Dear Elena,

If you thin out a dielectric solid with pores and let its permittivity follow the Clausius-Mossotti rule, you get the greatest lower bound on the permittivity of isotropic mixtures of that solid with air at the same porosity. A film whose solid forms a connected skeleton lies strictly above this bound. Both statements follow from electrostatics, and here is the whole argument.

PREMISES AND CONVENTIONS

I use SI units, and k denotes relative permittivity. The response is static, linear and lossless. The solid has the scalar permittivity kₘ > 1 everywhere, the pores have k = 1, and the interfaces are sharp and carry no free charge. The porosity is p, with 0 < p < 1, and the solid fraction is f = 1 − p.

The structure repeats with a cubic cell, which may be as large and as disordered inside as you like. Angle brackets ⟨ ⟩ mean the average over one cell. All fields are divided by the applied field, so that the mean field is a unit vector n:

E = n + e,  e = −∇φ,  φ periodic,  ⟨e⟩ = 0.

The displacement, divided by ε₀, is D = kE, with ∇·D = 0. The film is isotropic in the sense that ⟨D⟩ = k_eff n with the same number k_eff for every direction n.

1. THE DENSITY RULE

Let the solid contain N polarizable units per volume, each with dipole moment αE_loc, where the local field has the Lorentz form E_loc = E + P/(3ε₀). In this step E and P are ordinary, unscaled fields. Since P = ε₀(k − 1)E, the local field is (k + 2)E/3. Inserting this in P = NαE_loc gives

(k − 1)/(k + 2) = Nα/(3ε₀).

The density rule keeps α and the Lorentz form and replaces N by (1 − p)N. The right side then shrinks by the factor f, so

(k_eff − 1)/(k_eff + 2) = fβ,  β = (kₘ − 1)/(kₘ + 2).  (1)

Solving for k_eff defines the function

K(f) = (1 + 2fβ)/(1 − fβ) = 1 + 3f(kₘ − 1)/[3 + (1 − f)(kₘ − 1)].  (2)

The second form follows from K − 1 = 3fβ/(1 − fβ) on multiplying numerator and denominator by kₘ + 2. So far (2) is a rule about molecules. The next steps use continuum electrostatics alone.

2. ENERGY AND THE MINIMUM PRINCIPLE

For any periodic gradient g, integration by parts gives ⟨D·g⟩ = 0, because D has no divergence and the contributions of opposite cell faces cancel. With g = e this yields

⟨k|E|²⟩ = ⟨D·n⟩ + ⟨D·e⟩ = k_eff.  (3)

Now take a trial field F = E + g. The cross term 2⟨D·g⟩ vanishes, hence

⟨k|F|²⟩ = k_eff + ⟨k|g|²⟩ ≥ k_eff.  (4)

3. THE LOWER BOUND

Let χ be 1 in the solid and 0 in the pores, so that ⟨χ⟩ = f and k = 1 + (kₘ − 1)χ. Choose a real number t. In the solid, |(kₘ − 1)E − t n|² ≥ 0. Dividing by kₘ − 1 and rearranging gives

(kₘ − 1)|E|² ≥ 2t n·E − t²/(kₘ − 1).  (5)

Multiply (5) by χ, add |E|² and average over the cell. With (3), and with ⟨|E|²⟩ = 1 + ⟨|e|²⟩,

k_eff ≥ 1 + 2tf − t²f/(kₘ − 1) + ⟨|e|² + 2tχ n·e⟩.  (6)

The last average still contains the unknown field e, so it has to be bounded from below. Expand in Fourier components with wave vectors q of the cell. Because e is a gradient with zero mean, its components are e(q) = s(q) q̂ for q ≠ 0, where q̂ = q/|q|. Parseval's theorem then gives

⟨|e|² + 2tχ n·e⟩ = Σ { |s(q)|² + 2t Re[s(q)* χ(q)] (q̂·n) }
 = Σ { |s(q) + tχ(q)(q̂·n)|² − t²|χ(q)|²(q̂·n)² }
 ≥ −t² Σ |χ(q)|²(q̂·n)²,

with all sums over q ≠ 0.

Write this inequality for n along each of the three cube axes, with the same t, and take the mean of the three results. The squares (q̂·n)² add up to 1, so their mean is 1/3. The remaining sum is known for every pore shape: χ² = χ gives Σ|χ(q)|² = f over all q, and the term q = 0 contributes f², so the sum over q ≠ 0 is f(1 − f). Therefore

k_eff ≥ 1 + 2tf − t²f [1/(kₘ − 1) + (1 − f)/3].  (7)

This holds for every t. The right side is a downward parabola in t, with its maximum at

t* = 1/[1/(kₘ − 1) + (1 − f)/3] = 3(kₘ − 1)/[3 + (1 − f)(kₘ − 1)].

At t* the right side equals 1 + f t*, which is the second form in (2). Hence

k_eff ≥ K(f).  (8)

This is the lower Hashin-Shtrikman bound for a solid and air, and it coincides with the Clausius-Mossotti density rule.

4. A COATED SPHERE THAT LEAVES ITS SURROUNDINGS UNDISTURBED

To show that the bound cannot be raised, I need structures that approach it. Take a solid core of radius a inside an air shell of outer radius b, and let c = a³/b³ be the core's share of the volume. Place this sphere in a uniform medium of permittivity k* and ask for which k* the field outside remains the uniform unit field. With r and θ measured from the centre and from n, the potentials are, up to a common constant,

core: −A r cos θ
shell: −(B r + C/r²) cos θ
outside: −r cos θ.

Continuity of the potential and of the normal component of D requires

at r = a: A = B + C/a³ and kₘA = B − 2C/a³,
at r = b: 1 = B + C/b³ and k* = B − 2C/b³.

The first pair gives A = 3B/(kₘ + 2) and C/a³ = −βB, so C/b³ = −cβB. The second pair becomes 1 = B(1 − cβ) and k* = B(1 + 2cβ). Dividing,

k* = (1 + 2cβ)/(1 − cβ) = K(c).  (9)

A sphere with this internal make-up can thus replace a ball of the medium K(c) without changing the field anywhere outside it. Many disjoint spheres of different sizes can be inserted in the same way, since each sees a uniform field. The effective permittivity also stays K(c): the potential on the surface of each sphere fixes its mean E, the normal D there fixes its mean D, and both are the same as for the ball that was replaced.

5. THE BOUND IS APPROACHED

The mirror planes of the cubic cell cut it into congruent tetrahedra. By Vitali's covering theorem, finitely many disjoint balls fill one tetrahedron up to as small a remainder as we wish. Reflect this packing into the other tetrahedra, and let r now denote the fraction of the cell left uncovered, with r < p. The structure has cubic symmetry, and a second-rank tensor with cubic symmetry is a scalar, so the isotropy premise is met.

Make each ball a coated sphere with c = f/(1 − r), so that the solid fraction of the cell is f. If the uncovered part is filled with the medium K(c), the effective permittivity is K(c) by step 4. Now replace that filling by air. The permittivity drops there from K(c) to 1, and the old field is an admissible trial field in (4), so the new value k_r cannot exceed K(c). The new structure consists of solid and air alone, so (8) applies too:

K(f) ≤ k_r ≤ K(f/(1 − r)).  (10)

As r → 0 the two ends meet, because K is continuous. Solid spheres coated with air therefore come as close to K(f) as we wish, and K(f) is the greatest lower bound at solid fraction f.

6. A CONNECTED SKELETON LIES ABOVE THE BOUND

Call the solid a connected skeleton if a path inside it leads from some point x to the periodic copy x + L, where L is a nonzero lattice vector. Suppose such a film had k_eff = K(f). Then no step leading to (8) could lose anything at t = t*. In particular (5) would be an equality throughout the solid for each of the three directions n, which means

E = t* n/(kₘ − 1) = 3n/[3 + (1 − f)(kₘ − 1)] in the solid.  (11)

Choose a cube axis n with n·L ≠ 0 and integrate E along the path. Because φ is periodic, the integral is n·L. By (11) it is also n·L multiplied by 3/[3 + (1 − f)(kₘ − 1)], a factor smaller than 1 since f < 1 and kₘ > 1. This is a contradiction, so

k_eff > K(f) for a connected skeleton.  (12)

Physically, a continuous solid path has to carry the full applied voltage over each period, whereas the bound requires a weakened field everywhere in the solid.

7. A SKELETON WITH A KNOWN PERMITTIVITY

Inequality (12) does not say how far above the bound a skeleton lies; for that a structure must be specified. Exchange the two materials in step 4, so that an air core of volume share c sits in a solid shell. Dividing all permittivities by kₘ turns this into the earlier problem with core value 1/kₘ and shell value 1. Equation (9) then gives the neutral medium

S(c) = kₘ [1 + 2kₘ − 2c(kₘ − 1)]/[1 + 2kₘ + c(kₘ − 1)].  (13)

Use the packing of step 5 with c = p/(1 − r), now with r < f, and fill the uncovered part with solid. The air cores are finitely many separate balls in each cell, so the solid around them is a connected skeleton, and the porosity is p. Compared with a filling of permittivity S(c), the solid filling raises k in the uncovered part, because S(c) < kₘ. By (4) this cannot lower the effective value. The old field, which has unit strength in the uncovered part, serves as a trial field and limits the rise to r[kₘ − S(c)]. As r → 0, the permittivity of this skeleton tends to S(p).

8. NUMBERS FOR POROUS AMORPHOUS CARBON

Take a model film of porous amorphous carbon with the given values kₘ = 3.5 for the dense carbon and p = 0.2 for the porosity, so f = 0.80. Then

β = (kₘ − 1)/(kₘ + 2) = 0.4545
fβ = 0.3636
K(f) = (1 + 2fβ)/(1 − fβ) = 2.714.

Under the stated premises, no isotropic arrangement of this carbon and air at this porosity has a permittivity below 2.714. If the true effective permittivity of a film is smaller, at least one of the inputs or stated premises does not hold for it.

At the bound, the field in the carbon is 0.857 times the applied field, by (11). The skeleton with closed spherical pores has the limiting value S(p) = 2.882, which is 0.168 above the bound. At equal porosity and equal kₘ, this difference comes from the arrangement alone: air surrounds the carbon in the first structure, and carbon surrounds the air in the second.

Effective permittivity k_eff is plotted against the porosity p for the bound K(1 − p) and for the skeleton limit S(p), with kₘ = 3.5 held fixed. The two curves meet at p = 0, where the film is dense carbon, and at p = 1, where only air is left; everywhere between, the skeleton lies above the bound. The vertical line marks the porosity of the model film.

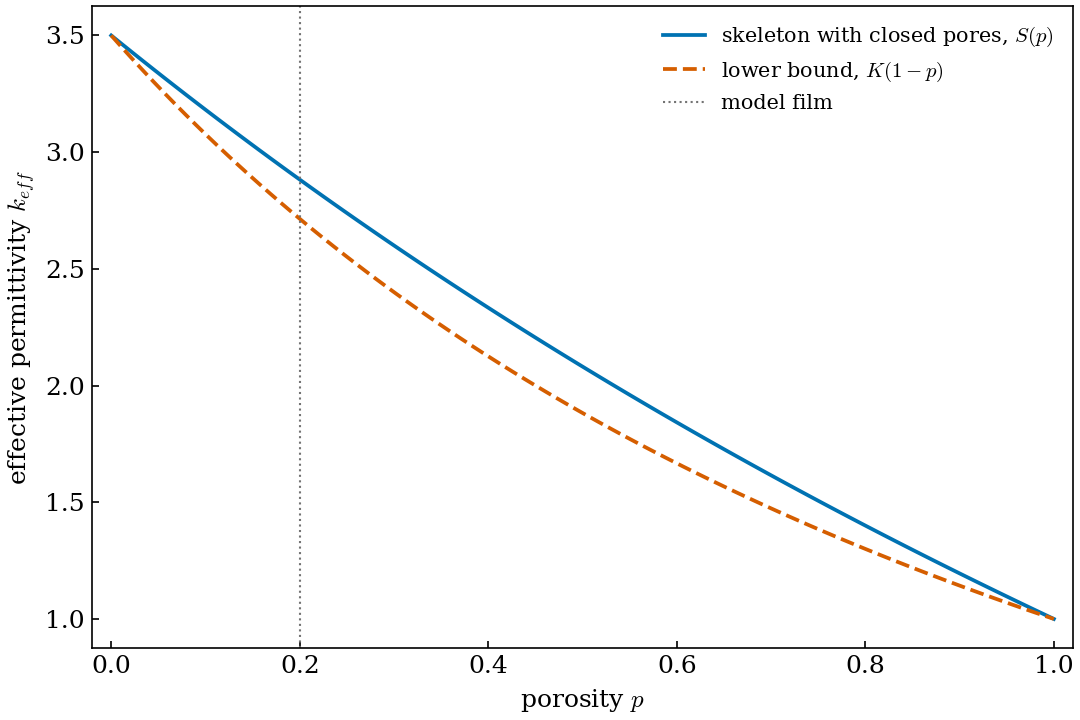

Yours,
Jonas